# The f-sum rule as the initial slope of $F(q,\tau)$, and moment bounds on the excitation energy

## Premises and spectral form

**Student:** Quantum Monte Carlo gives me the density correlation function $F(q,\tau)$ in imaginary time. How can I say anything about excitation energies without inverting a Laplace transform?

**Lecturer:** Through three moments of the spectrum, which we shall identify with the initial value of $F$, its initial slope and, at zero temperature, its area. Take $N$ identical spinless bosons of mass $M$ in a periodic box of volume $\Omega$, with density $n=N/\Omega$ and Hamiltonian

$$H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2M}+V(\mathbf r_1,\dots,\mathbf r_N).$$

The potential $V$ is real, contains no momenta, and is unchanged when all particles are shifted together. Fix a nonzero wave vector $\mathbf q$ that fits the box, and define

$$\rho=\sum_j e^{-i\mathbf q\cdot\mathbf r_j},\qquad \rho^\dagger=\sum_j e^{i\mathbf q\cdot\mathbf r_j}.$$

We measure $\omega$ as an energy and $\tau$ as an inverse energy. With $\beta=1/k_BT$ and $Z=\mathrm{Tr}\,e^{-\beta H}$, the correlation function is

$$F(q,\tau)=\frac{1}{NZ}\,\mathrm{Tr}\left[e^{-(\beta-\tau)H}\rho\,e^{-\tau H}\rho^\dagger\right],\qquad 0\le\tau\le\beta .$$

Let $H$ have discrete eigenstates $|a\rangle$ with energies $E_a$ and probabilities $P_a=e^{-\beta E_a}/Z$. We assume that the sums over these states converge and may be differentiated term by term. Inserting a complete set between $\rho$ and $\rho^\dagger$ gives

$$F(q,\tau)=\frac1N\sum_{a,b}P_a\,|\langle b|\rho^\dagger|a\rangle|^2e^{-\tau(E_b-E_a)}=\int_{-\infty}^{\infty}S(q,\omega)\,e^{-\omega\tau}\,d\omega, \tag{1}$$

where the dynamic structure factor is the non-negative distribution

$$S(q,\omega)=\frac1N\sum_{a,b}P_a\,|\langle b|\rho^\dagger|a\rangle|^2\,\delta(\omega-E_b+E_a). \tag{2}$$

Define its moments by $m_k=\int\omega^kS(q,\omega)\,d\omega$. Evaluating (1) and its derivative at the origin gives

$$m_0=F(q,0)\equiv S(q),\qquad m_1=-\left.\frac{\partial F}{\partial\tau}\right|_{\tau=0^+}, \tag{3}$$

where $S(q)$ is the static structure factor.

## The initial slope

**Student:** But $m_1$ is a sum over all eigenstates of an interacting system. Surely the slope depends on $V$.

**Lecturer:** Write it as a commutator and $V$ will drop out. Since $H$ is a real differential operator, its eigenfunctions can be chosen real. Then $\langle b|\rho^\dagger|a\rangle$ is symmetric in $a$ and $b$, and $\langle b|\rho|a\rangle$ is its complex conjugate. Now expand the double commutator,

$$[\rho,[H,\rho^\dagger]]=\rho H\rho^\dagger+\rho^\dagger H\rho-\rho\rho^\dagger H-H\rho^\dagger\rho ,$$

take its expectation value in $|a\rangle$, and insert a complete set:

$$\langle a|[\rho,[H,\rho^\dagger]]|a\rangle=\sum_b(E_b-E_a)\left(|\langle b|\rho^\dagger|a\rangle|^2+|\langle b|\rho|a\rangle|^2\right).$$

The two squared moduli are equal, because the matrix elements are complex conjugates. Averaging with $P_a$ and comparing with (2), we find

$$\langle[\rho,[H,\rho^\dagger]]\rangle=2Nm_1. \tag{4}$$

Next evaluate the same operator directly. Both $V$ and $\rho^\dagger$ are functions of the positions, so they commute. For the kinetic energy use $\mathbf p\,e^{i\mathbf q\cdot\mathbf r}=e^{i\mathbf q\cdot\mathbf r}(\mathbf p+\hbar\mathbf q)$ twice:

$$[H,\rho^\dagger]=\sum_j e^{i\mathbf q\cdot\mathbf r_j}\left(\frac{\hbar\,\mathbf q\cdot\mathbf p_j}{M}+\frac{\hbar^2q^2}{2M}\right).$$

The second term commutes with $\rho$. In the first, $\mathbf p_j$ commutes with the coordinates of the other particles, while $[e^{-i\mathbf q\cdot\mathbf r_j},\mathbf q\cdot\mathbf p_j]=\hbar q^2e^{-i\mathbf q\cdot\mathbf r_j}$. The two exponentials cancel, each particle contributes $\hbar^2q^2/M$, and so

$$[\rho,[H,\rho^\dagger]]=\frac{N\hbar^2q^2}{M}.$$

This is a multiple of the identity, so its average is the same in every state. With (3) and (4) we have the f-sum rule:

$$\boxed{-\left.\frac{\partial F}{\partial\tau}\right|_{\tau=0^+}=\int\omega\,S(q,\omega)\,d\omega=\frac{\hbar^2q^2}{2M}\equiv\varepsilon_q.} \tag{5}$$

**Student:** You never assumed pair forces or a low temperature. Where did you need forces independent of velocity?

**Lecturer:** In the step $[V,\rho^\dagger]=0$. A real operator $V$ containing momenta would leave (4) intact and add $\langle[\rho,[V,\rho^\dagger]]\rangle/2N$ to $m_1$. Under our premises, (5) holds at any temperature and with many-body forces included.

**Student:** I still object. At finite temperature $F$ is symmetric about $\beta/2$, so its periodic continuation is even in $\tau$. Shouldn't its slope vanish at the origin?

**Lecturer:** That would require differentiability there. In (1) the factor $P_ae^{-\tau(E_b-E_a)}$ equals $e^{-(\beta-\tau)E_a-\tau E_b}/Z$, so exchanging $a$ and $b$ proves your symmetry, $F(q,\tau)=F(q,\beta-\tau)$. The slope at $\beta^-$ is therefore $+\varepsilon_q$. The periodic continuation has a cusp at the origin, where the slope jumps from $+\varepsilon_q$ to $-\varepsilon_q$, and (5) refers to the right-hand derivative.

**Student:** My data lie on a grid of spacing $\Delta\tau$. Can I equate the first difference with $\varepsilon_q$?

**Lecturer:** No, it lies below $\varepsilon_q$ even for data free of error. We have $1-e^{-x}<x$ for every real $x\neq0$, and $m_1>0$ shows that some weight lies at nonzero $\omega$. Hence

$$D\equiv\frac{F(q,0)-F(q,\Delta\tau)}{\Delta\tau}=\int S(q,\omega)\,\frac{1-e^{-\omega\Delta\tau}}{\Delta\tau}\,d\omega<\varepsilon_q. \tag{6}$$

The quantity to compare with (5) is the limit of $D$ as $\Delta\tau\to0$.

## The area and the static response

**Student:** If the slope knows nothing about the forces, it cannot fix an excitation energy. What supplies the rest?

**Lecturer:** The moments $m_0$ and $m_{-1}$. Add two premises: $T=0$, meaning $\beta\to\infty$ at fixed $\tau$, and a nondegenerate ground state $|0\rangle$. Since $H$ commutes with the total momentum, $|0\rangle$ has a definite total momentum. The operator $\rho^\dagger$ raises that momentum by $\hbar\mathbf q$, so $\langle0|\rho^\dagger|0\rangle=0$ and there is no weight at $\omega=0$. Equation (1) becomes

$$F(q,\tau)=\sum_{b\ne0}w_b\,e^{-\omega_b\tau},\qquad w_b=\frac{|\langle b|\rho^\dagger|0\rangle|^2}{N},\qquad \omega_b=E_b-E_0>0 .$$

The terms are non-negative, so we may integrate them one by one:

$$\int_0^\infty F(q,\tau)\,d\tau=\sum_{b\neq0}\frac{w_b}{\omega_b}=m_{-1}. \tag{7}$$

**Student:** Doesn't a definite total momentum exclude a crystal? And what does this area mean physically?

**Lecturer:** The total momentum fixes how the wave function changes under a common shift of all particles, and leaves their relative positions free to form a lattice. The area is a static response. To see this, apply the weak potential $2\lambda\cos(\mathbf q\cdot\mathbf r)$ to each particle, which adds $\lambda(\rho+\rho^\dagger)$ to $H$. Define the density response at zero frequency by

$$\chi(q,0)=\lim_{\lambda\to0}\frac{\delta\langle\rho\rangle}{\Omega\lambda}.$$

With $G=\sum_{b\ne0}|b\rangle\langle b|/\omega_b$, first-order perturbation theory changes the ground state by $-\lambda G(\rho+\rho^\dagger)|0\rangle$. To first order, then,

$$\delta\langle\rho\rangle=-\lambda\,\langle0|\,\rho\,G(\rho+\rho^\dagger)+(\rho+\rho^\dagger)G\rho\,|0\rangle .$$

Because $G$ conserves total momentum, the two terms $\rho G\rho$ change it by $-2\hbar\mathbf q$ and have zero expectation value. The terms $\rho G\rho^\dagger$ and $\rho^\dagger G\rho$ each give $Nm_{-1}$, by the equality of moduli used for (4). Thus $\delta\langle\rho\rangle=-2N\lambda m_{-1}$, or

$$m_{-1}=-\frac{\chi(q,0)}{2n}. \tag{8}$$

Since $m_{-1}$ is positive, $\chi$ is negative: the density falls where the applied potential is high.

## The chain of bounds

**Student:** Three numbers cannot determine a spectrum. What do they prove?

**Lecturer:** They give upper bounds on $\omega_{\min}$, the smallest $\omega_b$ with $w_b>0$. First,

$$m_0-\omega_{\min}m_{-1}=\sum_b\frac{w_b}{\omega_b}\,(\omega_b-\omega_{\min})\ge0, \tag{9}$$

because no term is negative. Hence $\omega_{\min}\le m_0/m_{-1}$.

Second, apply the Cauchy–Schwarz inequality to the vectors with components $\sqrt{w_b\omega_b}$ and $\sqrt{w_b/\omega_b}$. Their scalar product is $m_0$ and their squared lengths are $m_1$ and $m_{-1}$, so

$$m_0\le\sqrt{m_1m_{-1}}.$$

Dividing this by $m_{-1}$ gives $m_0/m_{-1}\le\sqrt{m_1/m_{-1}}$. Multiplying it instead by $\sqrt{m_1/m_{-1}}\,/m_0$ gives $\sqrt{m_1/m_{-1}}\le m_1/m_0$. Together,

$$\boxed{\omega_{\min}\le\frac{m_0}{m_{-1}}\le\sqrt{\frac{m_1}{m_{-1}}}\le\frac{m_1}{m_0}=\frac{\hbar^2q^2}{2M\,S(q)}.} \tag{10}$$

By (5) and (8), the first two bounds are

$$\frac{m_0}{m_{-1}}=\frac{2nS(q)}{|\chi(q,0)|},\qquad \sqrt{\frac{m_1}{m_{-1}}}=\hbar q\sqrt{\frac{n}{M|\chi(q,0)|}}.$$

The chain holds for the Hamiltonian we started with, at $T=0$, with a nondegenerate ground state and $\mathbf q\ne0$. The argument for (9) also applies to a spectrum reconstructed by analytic continuation. If that spectrum is non-negative, lies at positive energies and reproduces $m_0$ and $m_{-1}$, it must have weight at or below $m_0/m_{-1}$.

**Student:** Upper bounds can be loose. When are these attained?

**Lecturer:** Write $m_1m_{-1}-m_0^2$ as a double sum and symmetrize in the two indices:

$$m_1m_{-1}-m_0^2=\sum_{b,b'}w_bw_{b'}\left(\frac{\omega_b}{\omega_{b'}}-1\right)=\frac12\sum_{b,b'}w_bw_{b'}\,\frac{(\omega_b-\omega_{b'})^2}{\omega_b\,\omega_{b'}}. \tag{11}$$

If all the weight lies at one energy, both (9) and (11) vanish and the four members of (10) coincide. If two different energies carry weight, both expressions are positive and all three inequalities are strict. A gap between the bounds therefore proves that $F$ is not a single exponential.

**Student:** The sum rule held at any temperature. Why can't I use the last bound at $T>0$ too?

**Lecturer:** Because the spectrum then has weight at negative $\omega$. Exchanging $a$ and $b$ in (2) gives detailed balance, $S(q,-\omega)=e^{-\beta\omega}S(q,\omega)$. For a spectrum made of one pair of lines at $\pm E$, with $E>0$, this yields

$$\frac{m_1}{m_0}=E\,\frac{1-e^{-\beta E}}{1+e^{-\beta E}}=E\tanh\frac{\beta E}{2}<E,$$

so the ratio falls below the excitation energy.

## Illustration: a longitudinal phonon in a model of solid para-hydrogen

**Student:** Then how close do the bounds come to a phonon at small $q$, when it does not carry all the weight?

**Lecturer:** Model solid para-H₂ at $T=0$ as a crystal of structureless bosons, and assume a spectrum of two lines. The longitudinal phonon lies at $\omega_1=\hbar c_Lq$, with sound speed $c_L$. A second line at a fixed energy $\omega_2$ stands for the remaining excitations, and we assume that it carries the fraction $\eta=(q\ell)^2<1$ of the f-sum, where $\ell$ is a length. Equation (5) then fixes the weights:

$$w_1=(1-\eta)\frac{\varepsilon_q}{\omega_1},\qquad w_2=\eta\,\frac{\varepsilon_q}{\omega_2}.$$

Put $r=\omega_1/\omega_2$, $A=1-\eta+\eta r$ and $B=1-\eta+\eta r^2$. Summing over the two lines gives

$$m_0=\frac{\varepsilon_qA}{\omega_1}=\frac{\hbar qA}{2Mc_L},\qquad m_{-1}=\frac{\varepsilon_qB}{\omega_1^2}=\frac{B}{2Mc_L^2},$$

and the three bounds become

$$\frac{m_0}{m_{-1}}=\omega_1\frac AB,\qquad \sqrt{\frac{m_1}{m_{-1}}}=\frac{\omega_1}{\sqrt B},\qquad \frac{m_1}{m_0}=\frac{\omega_1}{A}. \tag{12}$$

**Student:** But (10) bounds the lowest energy with weight. Who says that this is the phonon?

**Lecturer:** That is a further premise, $r<1$. For $r>1$ we would have $A=1+\eta(r-1)>1$, and all three bounds would lie below the phonon while still lying above $\omega_2$.

In this model $r$ and $\eta$ both vanish as $q\to0$, so all three bounds approach $\hbar c_Lq$. Since $A-B=\eta r(1-r)$, $1-B=\eta(1-r^2)$ and $1-A=\eta(1-r)$, their relative excesses over $\omega_1$ are, to leading order, $\hbar c_L\ell^2q^3/\omega_2$, $(q\ell)^2/2$ and $(q\ell)^2$. The tightest bound thus converges one power of $q$ faster than the other two.

**Student:** What do those excesses amount to at a definite wave number?

**Lecturer:** Take $M$ = 2.016 amu and $q$ = 2 nm⁻¹, with the assumed parameters $c_L$ = 2000 m/s, $\omega_2$ = 10 meV and $\ell$ = 0.05 nm. The results belong to this model and not to the material.

The phonon lies at $\omega_1$ = 2.633 meV, with $r$ = 0.263 and $\eta$ = 0.010, so it is the lowest line. The initial slope of $F$ has magnitude $\varepsilon_q$ = 0.04147 meV. On a grid with $\Delta\tau$ = 0.05 meV⁻¹, the first difference (6) gives 0.0388 meV, which is 6.5 % too low. The initial value is $S(q)$ = 0.01563, and the area is $m_{-1}$ = 0.005927 meV⁻¹. Equation (12) gives:

| Bound | Ingredients | Value (meV) | Excess over $\omega_1$ (%) |
|---|---|---|---|
| $m_0/m_{-1}$ | initial value and area | 2.638 | 0.20 |
| $\sqrt{m_1/m_{-1}}$ | initial slope and area | 2.645 | 0.47 |
| $m_1/m_0$ | initial slope and initial value | 2.652 | 0.74 |

The second line carries 1.0 % of $m_1$, but 0.27 % of $m_0$ and 0.070 % of $m_{-1}$, so the lower moments are less affected by it. All three bounds lie above the model's phonon energy and within one percent of it.

The plot below follows the relative excesses of the three bounds (12) as $q$ varies, on logarithmic axes, with $c_L$ = 2000 m/s, $\omega_2$ = 10 meV and $\ell$ = 0.05 nm held fixed and $r<1$ throughout. The bounds keep the order of (10), and at small $q$ the excess of $m_0/m_{-1}$ vanishes as $q^3$, the other two only as $q^2$. At the largest $q$ the curves draw together and turn down, because the phonon approaches $\omega_2$ and the spectrum approaches a single line.

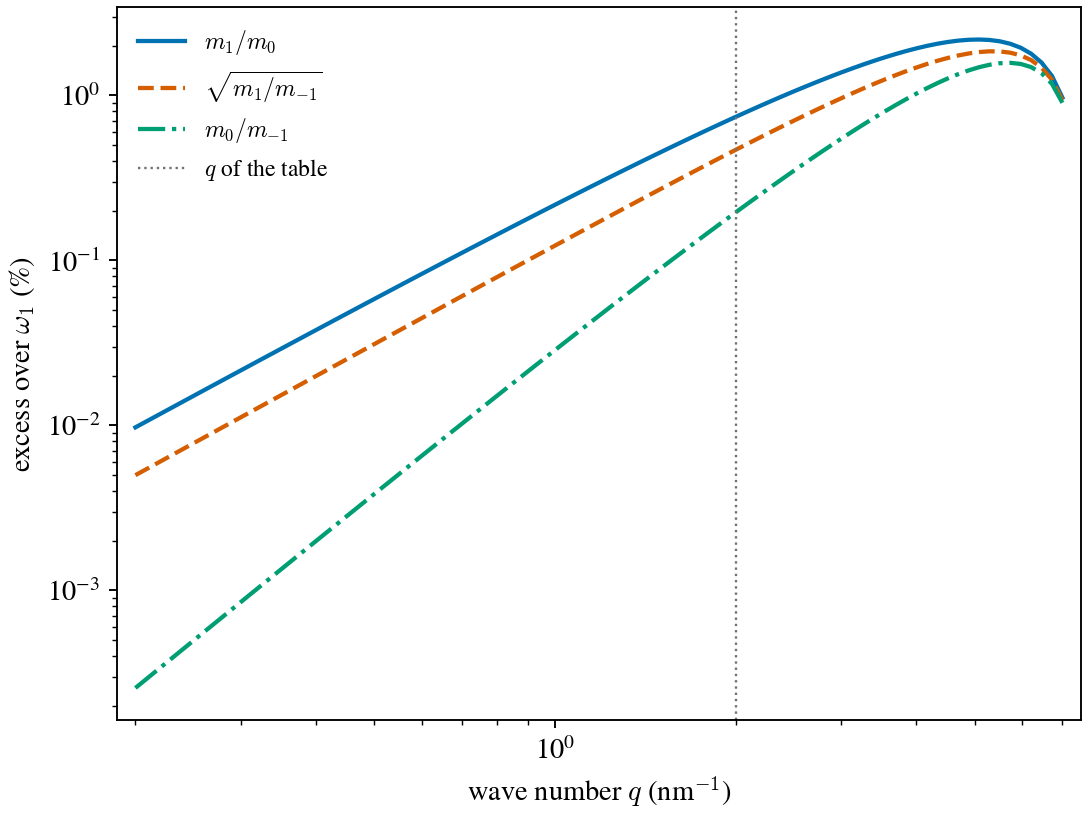

